You need the average of a direction-dependent signal over the whole sphere from 24 equally weighted readings. The signal contains spherical harmonics up to degree $l=6$, and the average must be exact. Generate the directions by applying the 24 rotations of a cube to one unit vector $(x,y,z)$. Which vector should you choose, and how many degrees are to spare?

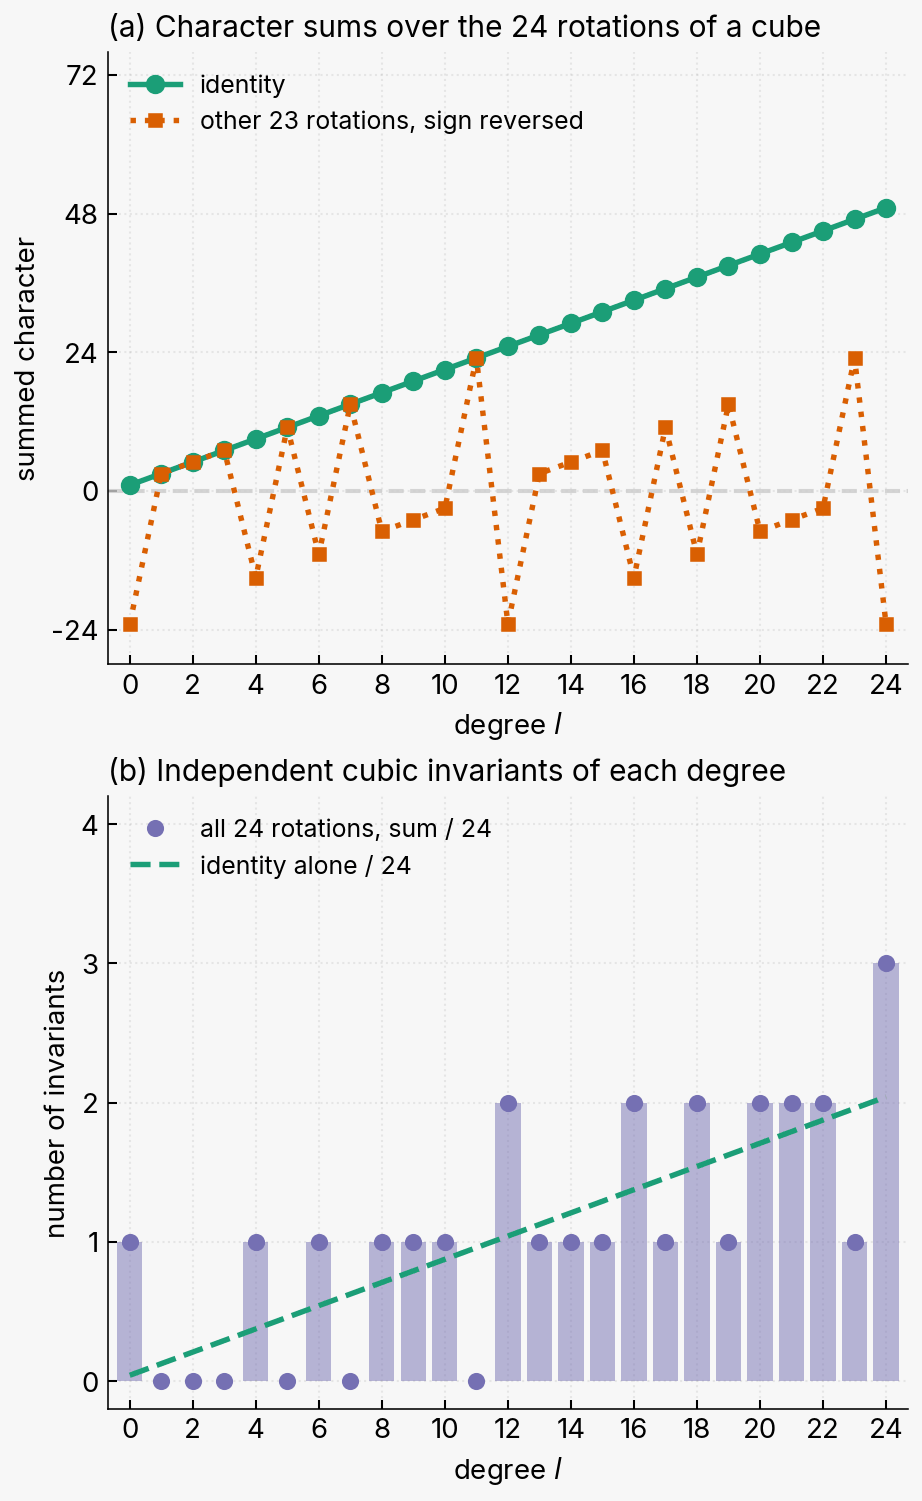

**Solution.** Averaging over the rotations leaves only cubic invariants, so an empty column in (b) costs nothing, whatever the starting vector. Each unit of bar height from $l=1$ to $6$ demands one equation. Count them: they match the two angles that fix a direction. Without symmetry, the teal points in (a) over the same degrees add up to $3+5+\dots+13=48$ equations.

Setting the invariants to zero gives

$$x^4+y^4+z^4=\tfrac35,\qquad x^6+y^6+z^6=\tfrac37 .$$

With $x^2+y^2+z^2=1$, the squares are the roots of

$$105u^3-105u^2+21u-1=0,$$

namely $u\approx0.071,\ 0.179,\ 0.750$. All are positive, so a real direction exists.

**Choice:** $(x,y,z)\approx(0.267,\,0.423,\,0.866)$.

**Margin:** one degree. Beyond 6, follow (b) to the next bar, at $l=8$. With the lower invariants zero, this one vanishes only if $x^8+y^8+z^8$ equals its sphere average, $\tfrac13$. The chosen vector gives $0.318$, so exactness ends at $l=7$.